\section*{Path collective variables on a straight, equidistant path}

Let $\mathbf X$ collect the Cartesian coordinates of a chosen set of labelled atoms in a fixed frame. A path is a list of at least two reference configurations $\mathbf X_i$, called nodes, with consecutive integer labels $i$. The distance to node $i$ is the Euclidean distance $R_i=|\mathbf X-\mathbf X_i|$, taken without rotational or translational alignment and without division by the number of atoms. For a parameter $\lambda>0$, an inverse squared length, the path collective variables are
\begin{equation}\label{eq:def}
s=\frac{\sum_i i\,e^{-\lambda R_i^2}}{\sum_i e^{-\lambda R_i^2}},
\qquad
z=-\frac1\lambda\ln\sum_i e^{-\lambda R_i^2}.
\end{equation}
The progress variable $s$ is a pure number, and $z$ is a squared length. Throughout, the nodes lie on a straight line with spacing $d$ and unit direction $\mathbf e$, so that $\mathbf X_i=\mathbf X_0+i\,d\,\mathbf e$. We write
\begin{equation}\label{eq:coords}
x=\mathbf e\cdot(\mathbf X-\mathbf X_0),\qquad
r_\perp^2=|\mathbf X-\mathbf X_0|^2-x^2,\qquad
u=\frac xd,\qquad a=\lambda d^2 .
\end{equation}
Thus $u$ is the position along the line in node spacings and $r_\perp$ is the distance from the line. A prime denotes $d/du$. At each pause, write down your prediction before you read on.

\subsection*{Problem 1. Separate the two directions}

Express $s$ and $z$ through $u$ and $r_\perp$.

\textbf{Solution.} The vector $\mathbf X-\mathbf X_i$ has the component $x-id$ along $\mathbf e$. Its perpendicular part is the same for every node, so Pythagoras' theorem gives
\begin{equation}
\lambda R_i^2=a(u-i)^2+\lambda r_\perp^2 .
\end{equation}

\textbf{Predict.} \emph{Move the configuration away from the line at fixed $x$. Which of the two variables changes?}

Every term of the sums in \eqref{eq:def} carries the factor $e^{-\lambda r_\perp^2}$. It cancels from the ratio that defines $s$, and the logarithm in $z$ turns it into an additive term. With the weights and their sum
\begin{equation}\label{eq:theta}
w_i(u)=e^{-a(u-i)^2},\qquad \Theta(u)=\sum_i w_i(u),
\end{equation}
the variables become
\begin{equation}\label{eq:sep}
s=\frac{\sum_i i\,w_i(u)}{\Theta(u)},\qquad
z=r_\perp^2-\frac1\lambda\ln\Theta(u).
\end{equation}
The perpendicular move changes $z$ and leaves $s$ as it was. In the function $s(u)$, the parameters $\lambda$ and $d$ appear through the single combination $a$.

\subsection*{Problem 2. Obtain $s$ from the sum of weights}

Show that $\Theta$ determines $s$, and decide whether $s$ can decrease while the configuration moves forward along the line.

\textbf{Solution.} Each weight obeys $w_i'=-2a(u-i)w_i$. Summing over the nodes gives $\Theta'=-2a(u-s)\Theta$, and therefore
\begin{equation}\label{eq:slog}
s=u+\frac1{2a}\,\frac{\Theta'}{\Theta}.
\end{equation}
The departure of $s$ from $u$ is proportional to the derivative of $\ln\Theta$, the same function that separates $z$ from $r_\perp^2$.

\textbf{Predict.} \emph{The numbers $P_i=w_i/\Theta$ are positive and add up to one, and $s$ is the mean of $i$ in this distribution. Which statistical quantity will give the slope $s'$?}

The logarithmic derivative of $P_i$ is $-2a(u-i)+2a(u-s)=2a(i-s)$. Write $\langle\cdot\rangle_P$ for the average with the probabilities $P_i$. Then
\begin{equation}\label{eq:var}
s'=2a\sum_i i\,(i-s)P_i=2a\left(\langle i^2\rangle_P-\langle i\rangle_P^2\right)>0 .
\end{equation}
The slope is a multiple of a variance, and this variance is positive because at least two nodes have positive weight. Hence $s$ increases strictly with $u$ for every $a>0$. The map from $u$ to $s$ can be inverted, and each surface of constant $s$ is a hyperplane perpendicular to $\mathbf e$.

\subsection*{Problem 3. Sum over an infinite chain}

Let $i$ run over all integers. Find the points at which symmetry forces $s=u$, and write $\Theta$ as a Fourier series.

\textbf{Solution.} Relabelling the nodes by $i\to i+1$ and by $i\to-i$ shows that $\Theta$ is even and has period one. The same relabellings give $s(u+1)=s(u)+1$ and $s(-u)=-s(u)$. It follows that $s(0)=0$ and $s(1/2)=1-s(1/2)$, so $s=u$ at every node and at every midpoint between nodes. Since $s$ increases between these points,
\begin{equation}\label{eq:half}
|s-u|<\tfrac12 .
\end{equation}

\textbf{Predict.} \emph{The sum $\Theta$ is a row of equal Gaussians. Will its Fourier series converge faster when they are narrow (large $a$) or when they are wide (small $a$)?}

To find a Fourier coefficient, substitute $y=u-i$ in each term. The unit intervals then join to cover the real line, which is the step behind Poisson summation:
\begin{equation}
\int_0^1\Theta(u)\cos(2\pi ku)\,du
=\int_{-\infty}^{\infty}e^{-ay^2}\cos(2\pi ky)\,dy
=\sqrt{\frac\pi a}\;e^{-\pi^2k^2/a},
\end{equation}
for integer $k$. The sine coefficients vanish because $\Theta$ is even. Since $\Theta$ is smooth, it equals its Fourier series,
\begin{equation}\label{eq:poisson}
\Theta(u)=\sqrt{\frac\pi a}\left[1+2\sum_{k=1}^\infty q^{k^2}\cos(2\pi ku)\right],
\qquad q=e^{-\pi^2/a}.
\end{equation}
The harmonics have the sizes $q$, $q^4$, $q^9$ and so on. Wide Gaussians mean small $q$, and for them the series converges faster.

\subsection*{Problem 4. Extract the ripple}

For the infinite chain with $q\ll1$, find $s$ and $z$ to the first harmonic, and give the order of what is dropped.

\textbf{Solution.} Insert \eqref{eq:poisson} into \eqref{eq:slog}. The prefactor $\sqrt{\pi/a}$ cancels, and termwise differentiation gives
\begin{equation}\label{eq:sfull}
s-u=-\frac{2\pi}{a}\,
\frac{\sum_{k\ge1}k\,q^{k^2}\sin(2\pi ku)}{1+2\sum_{k\ge1}q^{k^2}\cos(2\pi ku)} .
\end{equation}

\textbf{Predict.} \emph{Just beyond a node, does $s$ run ahead of $u$ or lag behind it? Is the first correction to a pure sine of relative order $q$ or $q^3$?}

Dropping the terms with $k\ge2$ and then expanding the denominator gives
\begin{equation}\label{eq:second}
\begin{aligned}
s-u&\simeq-A\,\frac{\sin2\pi u}{1+2q\cos2\pi u}\\
&=-A\left[\sin2\pi u-q\sin4\pi u+O(q^2)\right],
\qquad A=\frac{2\pi q}{a}.
\end{aligned}
\end{equation}
Just beyond a node $s$ lags, because the nearest node has the largest weight and pulls the mean toward its own label. The first correction has relative order $q$ and comes from the denominator. The leading term of \eqref{eq:second}, together with \eqref{eq:sep} and \eqref{eq:poisson}, gives the central result:
\begin{equation}\label{eq:s}
s=\frac xd-\frac{2\pi}{a}\,e^{-\pi^2/a}\sin\frac{2\pi x}{d}+O\!\left(\frac{q^2}{a}\right),
\end{equation}
\begin{equation}\label{eq:z}
z=r_\perp^2-\frac1\lambda\ln\left[\sqrt{\frac\pi a}\left(1+2e^{-\pi^2/a}\cos\frac{2\pi x}{d}\right)\right]+O\!\left(\frac{q^4}{\lambda}\right).
\end{equation}
Its premises are a straight, equidistant, infinite chain, Euclidean distances and $q\ll1$.

The fraction in \eqref{eq:second} has its extrema at $\cos2\pi u=-2q$, where $|s-u|=A/\sqrt{1-4q^2}$. Thus $A$ gives the height of the ripple up to a relative correction of order $q^2$. Expanding the logarithm in \eqref{eq:z} shows that $z-r_\perp^2$ consists of an offset $-\ln(\pi/a)/(2\lambda)$ and, to first order, a ripple $-(2q/\lambda)\cos2\pi u$. At a node itself $z$ is negative, since that node contributes one to $\Theta$ and the others add to it.

\subsection*{Problem 5. Put numbers to a rule for $\lambda$}

Choose $\lambda$ so that, for a configuration at a node, each neighbouring node has $1/10$ of the weight of that node. Find the ripple in $s$, check it by direct summation, and find the ripple in the slope $s'$.

\textbf{Solution.} The weight ratio is $e^{-a}$, so the requirement is $a=\ln10=2.303$. We round this to the rule $a=2.3$, that is, $\lambda=2.3/d^2$. It gives $q=0.0137$ and a ripple in $s$ of amplitude
\begin{equation}
A=0.0374.
\end{equation}
The offset of $z$ is $-0.0678\,d^2$, and the amplitude of its ripple is $0.0119\,d^2$.

For the check take $u=1/4$, where \eqref{eq:sfull} gives $u-s=A$ up to a relative correction of order $q^4$. The four nearest nodes, $i=-1,0,1,2$, have the weights $0.0275$, $0.866$, $0.274$ and $8.73 \times 10^{-4}$. Their weighted mean label is $s=0.2126$, so $u-s=0.0374$, in agreement with $A$.

\textbf{Predict.} \emph{The variable $s$ departs from $u$ by less than $1/25$ of a node spacing. Does its slope stay equally close to one?}

Differentiating a ripple of period one multiplies its amplitude by $2\pi$. To first order in $q$,
\begin{equation}\label{eq:slope}
s'\simeq1-\varepsilon\cos2\pi u,\qquad
\varepsilon=2\pi A=\frac{4\pi^2}{a}\,e^{-\pi^2/a}.
\end{equation}
The rule gives $\varepsilon=0.235$, so the slope swings by more than $1/5$ to either side of one. The table shows the dependence on $a$. Its last column is the direct sum \eqref{eq:sep} over the nodes $-9,\dots,9$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$a$ & $q$ & $\varepsilon$ & $A$ & $u-s$ at $u=1/4$\\
\hline
$1.0$ & $5.17 \times 10^{-5}$ & $0.00204$ & $3.25 \times 10^{-4}$ & $3.25 \times 10^{-4}$\\
$1.5$ & $0.00139$ & $0.0365$ & $0.00581$ & $0.00581$\\
$2.3$ & $0.0137$ & $0.235$ & $0.0374$ & $0.0374$\\
$4.0$ & $0.0848$ & $0.837$ & $0.133$ & $0.133$\\
\hline
\end{tabular}
\end{center}

Since $d\ln\varepsilon/da=(\pi^2-a)/a^2$, both $\varepsilon$ and $A$ increase with $a$ throughout $0<a<\pi^2$.

\subsection*{Problem 6. Decide how far is far from the ends}

A finite path is a piece of the infinite chain. Let $u$ lie within it, at least $m$ spacings from both end nodes, with $m$ a non-negative integer and $a>1/3$. Bound the differences between the finite-path values $s_{\rm f},z_{\rm f}$ and the infinite-chain values $s_\infty,z_\infty$.

\textbf{Solution.} By the definition of a mean, $\sum_i(i-s_\infty)w_i=0$ on the infinite chain. Split this sum into the nodes that the finite path keeps and those that it lacks. With $\Theta_{\rm f}$ the sum of the kept weights,
\begin{equation}\label{eq:missing}
s_{\rm f}-s_\infty=-\frac1{\Theta_{\rm f}}\sum_{i\ \rm missing}(i-s_\infty)\,w_i .
\end{equation}

\textbf{Predict.} \emph{Do the two ends reinforce each other in this sum? Does the error fall with $m$ as a power, an exponential or a Gaussian?}

The two ends contribute with opposite signs, so a bound that holds for either end alone also bounds their sum. On either side the missing nodes lie at distances of at least $m+1,m+2,\dots$ from $u$. By \eqref{eq:half}, $|i-s_\infty|<|i-u|+1/2$, and the function $(y+1/2)e^{-ay^2}$ decreases for $y\ge1$ when $a>1/3$. Some kept node lies within half a spacing of $u$, so $\Theta_{\rm f}\ge e^{-a/4}$. Together these facts give
\begin{equation}\label{eq:bound}
|s_{\rm f}-s_\infty|\le B_m=e^{a/4}\sum_{j=m+1}^\infty\left(j+\tfrac12\right)e^{-aj^2}.
\end{equation}
For $z$, let $W$ be the total missing weight. Then $\lambda(z_{\rm f}-z_\infty)=\ln(1+W/\Theta_{\rm f})\le W/\Theta_{\rm f}$, and here the two ends add:
\begin{equation}
0<z_{\rm f}-z_\infty\le\frac{2e^{a/4}}{\lambda}\sum_{j=m+1}^\infty e^{-aj^2}.
\end{equation}
Both bounds fall as Gaussians in $m+1$. We call a point far from the ends when $B_m\ll A$, so that the end error in $s$ is small beside the ripple.

For $a=2.3$ a single spacing gives $B_1=4.49 \times 10^{-4}$, less than $A/50$. At an end node the condition fails: the path with nodes $0,\dots,9$ has $s_{\rm f}(0)=0.0913$ instead of zero, an error larger than $A$. Wider Gaussians need more room. For $a=1.0$ the bound $B_2=5.55 \times 10^{-4}$ still exceeds the ripple, whereas $B_3=6.50 \times 10^{-7}$ is less than $1/100$ of it.

\subsection*{Problem 7. Carry the ripple into the free energy}

In the canonical ensemble at temperature $T$, let $p_u$ and $p_s$ be the probability densities of $u$ and $s$. Define the profiles $F_u=-k_BT\ln p_u$ and $F_s=-k_BT\ln p_s$. Relate them, and evaluate their difference far from the ends.

\textbf{Solution.} By Problem 2, an interval $du$ and its image $ds=s'\,du$ contain the same configurations. Therefore $p_s\,s'=p_u$.

\textbf{Predict.} \emph{Suppose that $F_u$ is flat. Will $F_s$ have its minima at the nodes or between them?}

Taking logarithms gives
\begin{equation}\label{eq:jac}
F_s\big(s(u)\big)=F_u(u)+k_BT\ln s'(u).
\end{equation}
With the first-order slope \eqref{eq:slope} and $\varepsilon<1$, this becomes
\begin{equation}\label{eq:fripple}
F_s\big(s(u)\big)\simeq F_u(u)+k_BT\ln(1-\varepsilon\cos2\pi u).
\end{equation}
The slope is smallest at the nodes. There a given range of $u$ is squeezed into a shorter range of $s$, the density $p_s$ is raised, and the added term has its minima. From a node to the next midpoint that term rises by
\begin{equation}\label{eq:df}
\Delta F\simeq k_BT\ln\frac{1+\varepsilon}{1-\varepsilon}.
\end{equation}
For $a=2.3$ this is $0.479\,k_BT$, and the slopes from the direct sum give $0.476\,k_BT$. The ratio $\Delta F/k_BT$ depends on $a$ and not separately on $d$. The ripple is part of the equilibrium density of $s$.

\subsection*{Problem 8. Build a path for exchange on Al(100)}

In exchange diffusion an adatom takes the place of a surface atom, which rises into the hollow site on the far side. Model Al(100) as an unrelaxed face-centred cubic surface with an assumed cubic lattice constant $\ell=4.0$~\AA; all results below are those of this model. Construct a straight path for the two moving atoms with $N=8$ intervals between the end states and $a=2.3$. Find the ripples in $s$ and $z$, and the values of $s$ and $z$ after a plain hop of the adatom.

\textbf{Solution.} Take Cartesian axes along the cube edges, with the third axis along the outward normal. Surface atoms sit at $(\ell/2)(n_1,n_2,0)$ with $n_1+n_2$ even, and hollow sites at $(\ell/2)(n_1,n_2,1)$ with $n_1+n_2$ odd. List the coordinates of the adatom first and those of the surface atom second. The initial and final states are
\begin{equation}
\mathbf X_0=\frac\ell2\,(-1,0,1;\,0,0,0),\qquad
\mathbf X_N=\frac\ell2\,(0,0,0;\,1,0,1).
\end{equation}

\textbf{Predict.} \emph{Each atom moves by the nearest-neighbour distance $\ell/\sqrt2$. How long is the path in the six-dimensional space?}

The squared displacements add, so the length is $\ell$, and
\begin{equation}
\mathbf e=\tfrac12\,(1,0,-1;\,1,0,1),\qquad d=\frac\ell N,\qquad \lambda=\frac{aN^2}{\ell^2}.
\end{equation}
This gives $d=0.500$~\AA\ and $\lambda=9.20$~\AA$^{-2}$. Extend the line by $m=3$ nodes beyond each end state, so that the labels run from $-m$ to $N+m$. By Problem 6, every point with $0\le u\le N$ is then far from the ends.

According to \eqref{eq:s}, the length $s\,d$ misreads the position $x$ by up to $Ad=0.0187$~\AA. According to \eqref{eq:z}, $z$ on the line oscillates between $-0.0199$~\AA$^2$ at the nodes and $-0.0139$~\AA$^2$ at the midpoints.

Now let the adatom hop to the neighbouring hollow site $(\ell/2)(0,1,1)$ while the surface atom stays in place. The displacement from $\mathbf X_0$ is $(\ell/2)(1,1,0;\,0,0,0)$, and \eqref{eq:coords} gives
\begin{equation}
x=\frac\ell4,\qquad r_\perp^2=\frac{\ell^2}{2}-\frac{\ell^2}{16}=\frac{7\ell^2}{16}.
\end{equation}
Here $u=N/4$ is an integer, so $s=N/4$, the value at a quarter of the exchange path. The second variable separates the two configurations: after the hop $z=6.98$~\AA$^2$, against $-0.0199$~\AA$^2$ on the path.

\subsection*{Problem 9. Examine the top of the exchange barrier}

Suppose that sampling is confined to the exchange channel, and give the model the assumed profile
\begin{equation}\label{eq:model}
F_u(u)=\frac{E_b}{2}\left(1-\cos\frac{2\pi u}{N}\right),\qquad 0\le u\le N,
\end{equation}
up to an additive constant, with an assumed barrier $E_b=200$~meV. At $T=300$~K, what does the profile along $s$ show halfway through the exchange?

\textbf{Solution.} The model profile has a single maximum, at $u=N/2$. For even $N$ this point is a node, where the added term in \eqref{eq:fripple} has a minimum. Both terms are symmetric about the point, so their sum is stationary there.

\textbf{Predict.} \emph{The ripple \eqref{eq:df} amounts to $12.4$~meV, less than $1/10$ of the barrier. Can it turn the maximum into a minimum?}

The curvatures decide the matter, and the ripple has a period $N$ times shorter than that of \eqref{eq:model}. Differentiating \eqref{eq:fripple} twice gives
\begin{equation}\label{eq:curv}
\left.\frac{d^2F_s}{du^2}\right|_{u=N/2}
\simeq-\frac{2\pi^2E_b}{N^2}+\frac{4\pi^2k_BT\,\varepsilon}{1-\varepsilon}
=\frac{2\pi^2}{N^2}\,(E_r-E_b),
\end{equation}
where
\begin{equation}\label{eq:er}
E_r=2N^2k_BT\,\frac{\varepsilon}{1-\varepsilon}.
\end{equation}
At a stationary point, $d^2F_s/ds^2$ equals $d^2F_s/du^2$ divided by $s'^2$, so the two have the same sign. The top of the barrier therefore appears as a local minimum when $E_r>E_b$.

For the model $E_r=1.02$~eV, which exceeds $E_b$. The term in $\sin4\pi u$ of \eqref{eq:second}, differentiated three times, multiplies $s'''$ at a node by $1-8q$. Accordingly, the curvature of $k_BT\ln s'$ from the direct sum over the extended path corresponds to the lower value $E_r=0.903$~eV, which still exceeds $E_b$.

Evaluating \eqref{eq:jac} with the direct sums \eqref{eq:sep} and \eqref{eq:var} gives two maxima, at $s=3.64$ and $s=4.36$. Between them lies a well of depth $6.4$~meV. The maxima stand $206$~meV above the value at $s=0$. The profile along $s$ thus shows an intermediate state in the exchange, although the model profile \eqref{eq:model} contains none.

For odd $N$ the top falls on a midpoint, where both curvatures are negative. It then remains a maximum, and its height above the value at $s=0$ is $E_b+\Delta F$.

\subsection*{Problem 10. Remove the false intermediate}

Assess three changes to the calculation of Problem 9: doubling $N$ at fixed $a$, lowering $a$ at fixed $N$, and correcting the profile afterwards.

\textbf{Solution.} Doubling $N$ at fixed $a$ halves $d$, and with it the position error $Ad$.

\textbf{Predict.} \emph{Does the finer path also remove the minimum at the top of the barrier?}

It leaves $\varepsilon$ and $\Delta F$ unchanged, and by \eqref{eq:er} it multiplies $E_r$ by four. The top is still a node, so the false minimum remains.

Lowering $a$ reduces $\varepsilon$ itself. To see how far it must be lowered, differentiate \eqref{eq:fripple} with the profile \eqref{eq:model}:
\begin{equation}
\frac{dF_s}{du}\simeq\frac{\pi E_b}{N}\sin\frac{2\pi u}{N}
+\frac{2\pi k_BT\,\varepsilon\sin2\pi u}{1-\varepsilon\cos2\pi u}.
\end{equation}
For a positive integer $N$, $|\sin N\phi|\le N|\sin\phi|$. With $\phi=2\pi u/N$, the magnitude of the second term is therefore at most $(\pi E_r/N)\,|\sin(2\pi u/N)|$. If $E_r<E_b$, the first term fixes the sign of the slope wherever it is nonzero. Within the first-order formula \eqref{eq:slope}, this one condition excludes false extrema along the whole exchange.

What does the top of the barrier look like on either side of this condition? The figure shows the model profile $F_u$ and the profile $F_s\big(s(u)\big)$ from the direct sums, plotted against $u$ and measured from their values at $u=0$, for $N=8$, $E_b=200$~meV and $T=300$~K. For $a=2.3$, where $E_r>E_b$, the top splits into two maxima with the false well between them, whereas for $a=1.5$, where $E_r=125$~meV lies below $E_b$, the profile stays close to $F_u$ and keeps a single maximum.

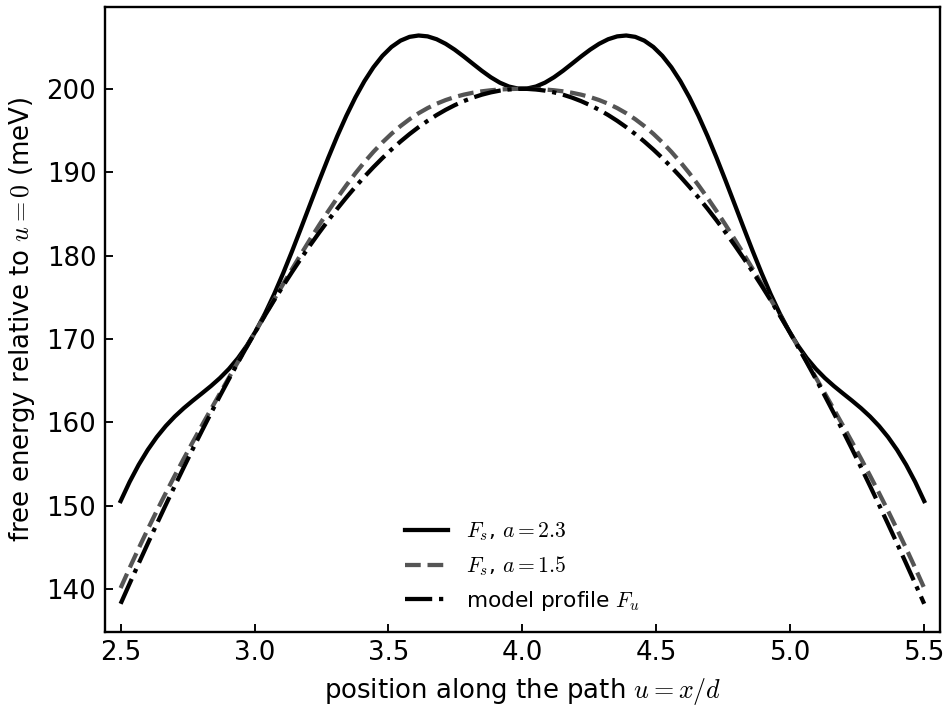

Solving $E_r=E_b$ for the model gives $a=1.63$, and smaller values of $a$ satisfy the condition. The choice $a=1.0$, or $\lambda=4$~\AA$^{-2}$, gives $E_r=6.77$~meV and $\Delta F=0.106$~meV. With the extra nodes already in place, the end error in $s$ is at most $B_3=6.50 \times 10^{-7}$.

\textbf{Predict.} \emph{Must a profile that was already sampled with $a=2.3$ be discarded?}

It can be kept, because the map from $u$ to $s$ is known and invertible. Equations \eqref{eq:jac} and \eqref{eq:var} give, for any $a>0$ and for a finite path as well,
\begin{equation}\label{eq:fix}
F_u(u)=F_s\big(s(u)\big)-k_BT\ln\left[2a\left(\langle i^2\rangle_P-\langle i\rangle_P^2\right)\right].
\end{equation}
The correction is computed from the node labels, $a$ and $T$, with no further sampling. Applied to the model of exchange on Al(100), it removes the well of depth $6.4$~meV and returns a single barrier of $200$~meV at $x=\ell/2$.